# Threshold shift caused by an erased neighbour at one channel edge

## Problem

A model flash cell has a channel of assumed width $W$ = 40 nm, with $0\le y\le W$ measured across the width. Erasing the neighbouring cell at the edge $y=0$ is taken to change the local threshold voltage from the uniform value $V_{T0}$ to $V_{T0}+\delta(y)$, where

$$\delta(y)=d\,e^{-y/l}.$$

A negative $\delta$ means a lowered threshold. The assumed edge shift is $d$ = −0.2 V and the assumed decay length is $l$ = 8 nm.

The channel consists of independent parallel filaments running from source to drain. At fixed drain bias and gate voltage $V_G$, a filament of width $\mathrm dy$ carries

$$\mathrm dI=\frac{I_0}{W}\exp\!\left[\frac{V_G-V_{T0}-\delta(y)}{v}\right]\mathrm dy,\qquad v=\frac{nkT}{q},$$

provided it is below its local threshold, $V_G<V_{T0}+\delta(y)$. Here $k$ is Boltzmann's constant, $q$ the elementary charge and $T$ = 300 K. The slope factor $n$ = 1.5 and the current scale $I_0$ = 100 nA are assumed values, uniform across the width and unaffected by the neighbour. The cell's threshold is read as the gate voltage at which the total current equals $I_c$ = 0.1 nA.

(a) Find the shift $\Delta V_T$ of this constant-current threshold.

(b) Compare it with the width average of $\delta$, and with the shift caused by a disturbance of equal size and opposite sign.

(c) Find the fraction of the current that flows in the strip $0\le y\le l$.

(d) Verify that every filament is below threshold at the read current.

## Result

For independent subthreshold filaments and either sign of $d$,

$$\boxed{\Delta V_T=-v\ln\left\{1-\frac lW\left[\operatorname{Ein}\!\left(\frac dv\right)-\operatorname{Ein}\!\left(\frac dv\,e^{-W/l}\right)\right]\right\}}$$

with

$$\operatorname{Ein}(x)=\int_0^x\frac{1-e^{-u}}{u}\,\mathrm du .$$

In the model cell the erased neighbour gives $\Delta V_T$ = −87.6 mV, whereas the average local shift is −39.7 mV. The edge strip carries 84.7% of the current.

## Solution

### (a) The constant-current shift

Adding the filament currents gives

$$I=I_0\,G\,e^{(V_G-V_{T0})/v},\qquad G=\frac1W\int_0^W e^{-\delta(y)/v}\,\mathrm dy .$$

The disturbance multiplies the current by the positive factor $G$, which does not depend on $V_G$. Setting $I=I_c$ gives the read voltage

$$V_c=V_{T0}+v\ln\frac{I_c}{I_0}-v\ln G .$$

The undisturbed cell has $G=1$, so

$$\Delta V_T=-v\ln G,$$

independent of $I_c$ as long as all filaments are below threshold.

To evaluate $G$, consider the integral up to an arbitrary position $Y$:

$$J(Y)=\int_0^Y e^{-\delta/v}\,\mathrm dy=Y-\int_0^Y\left(1-e^{-\delta/v}\right)\mathrm dy .$$

Put $x_0=d/v$ and substitute $u=x_0e^{-y/l}$. For either sign of $d$, $\mathrm dy=-l\,\mathrm du/u$, and therefore

$$J(Y)=Y-l\int_{x_0e^{-Y/l}}^{x_0}\frac{1-e^{-u}}{u}\,\mathrm du
=Y-l\left[\operatorname{Ein}(x_0)-\operatorname{Ein}\!\left(x_0e^{-Y/l}\right)\right].$$

Inserting $G=J(W)/W$ into $\Delta V_T=-v\ln G$ proves the stated formula.

Expanding the exponential in the definition of Ein and integrating term by term gives a series that converges for every real $x$:

$$\operatorname{Ein}(x)=\sum_{m=1}^{\infty}\frac{(-1)^{m+1}x^m}{m\,m!}.$$

The data give $v$ = 38.8 mV and $l/W$ = 0.20. The two dimensionless arguments are $x_0$ = −5.158 and $x_W=x_0e^{-W/l}$ = −0.0348, and the series yields $\operatorname{Ein}(x_0)$ = −42.95 and $\operatorname{Ein}(x_W)$ = −0.0351. Hence $G$ = 9.58 and

$\Delta V_T$ = −(38.8 mV) × ln(9.58) = **−87.6 mV**.

### (b) Comparison with the average and with the opposite sign

The width average of the local shift is

$$\bar\delta=\frac1W\int_0^W\delta\,\mathrm dy=\frac{d\,l}{W}\left(1-e^{-W/l}\right),$$

which equals −39.7 mV. An exponential lies above its tangent, so

$$e^{-\delta/v}\ge e^{-\bar\delta/v}\left[1-\frac{\delta-\bar\delta}{v}\right],$$

with equality where $\delta=\bar\delta$. Averaging over the width removes the linear term and gives $G>e^{-\bar\delta/v}$, that is, $\Delta V_T<\bar\delta$ for either sign of $d$. For $d<0$ we also have $\delta(y)>d$ at all $y>0$, so $G<e^{-d/v}$. The shift due to the erased neighbour is thus bracketed:

$$d<\Delta V_T<\bar\delta<0 .$$

Here it is 2.21 times the average.

Reversing the sign of $d$ reverses both arguments. The series gives $\operatorname{Ein}(-x_0)$ = 2.219 and $\operatorname{Ein}(-x_W)$ = 0.0345, so the current factor is $G_+$ = 0.563 and the shift is $\Delta V_{T+}$ = +22.3 mV. The negative disturbance moves the threshold 3.94 times as far as the positive one.

The comparison with the average and with the opposite sign extends to other edge shifts when $\Delta V_T$ and $\bar\delta$ are plotted against $d$ at fixed $W$ = 40 nm, $l$ = 8 nm and $v$ = 38.8 mV, with vertical lines at $d$ = ±0.2 V. The curve $\Delta V_T$ touches the straight line $\bar\delta$ at $d=0$ and lies below it on both sides. It steepens for negative $d$, where the edge filaments take over the current, and flattens for positive $d$, where the rest of the channel still conducts.

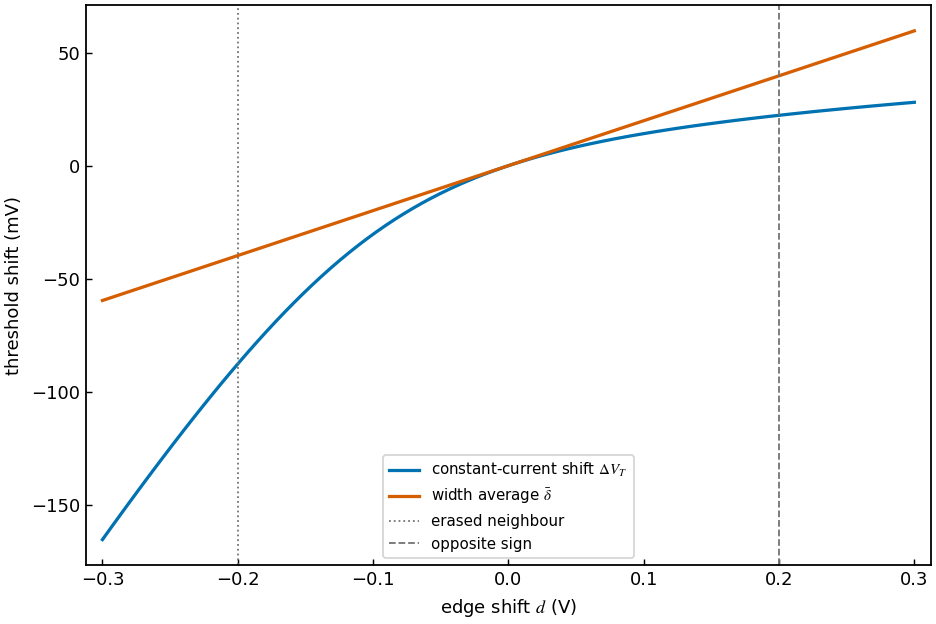

### (c) Current in the edge strip

The fraction of the current between $0$ and $l$ is

$$f=\frac{J(l)}{J(W)}=\frac{l}{WG}\left[1-\operatorname{Ein}(x_0)+\operatorname{Ein}(x_0/e)\right].$$

With $\operatorname{Ein}(x_0/e)$ = −3.37, this gives $f$ = **0.847**. The strip occupies 20% of the width and carries 84.7% of the current.

### (d) The subthreshold condition

For $d<0$ the lowest local threshold is $V_{T0}+d$, at $y=0$. The read voltage relative to it is

$$V_c-(V_{T0}+d)=v\ln\frac{I_c}{I_0}+\Delta V_T-d,$$

which equals **−156 mV**. This is negative, so every filament is below threshold. The same expression stays negative for read currents

$$I_c<I_0\,G\,e^{d/v},$$

a limit of 5.52 nA for the model cell.

The undisturbed cell meets the condition because $I_c<I_0$. For the reversed disturbance the lowest threshold lies at $y=W$, and the read voltage relative to it is $v\ln(I_c/I_0)+\Delta V_{T+}-|d|e^{-W/l}$ = −247 mV, also negative.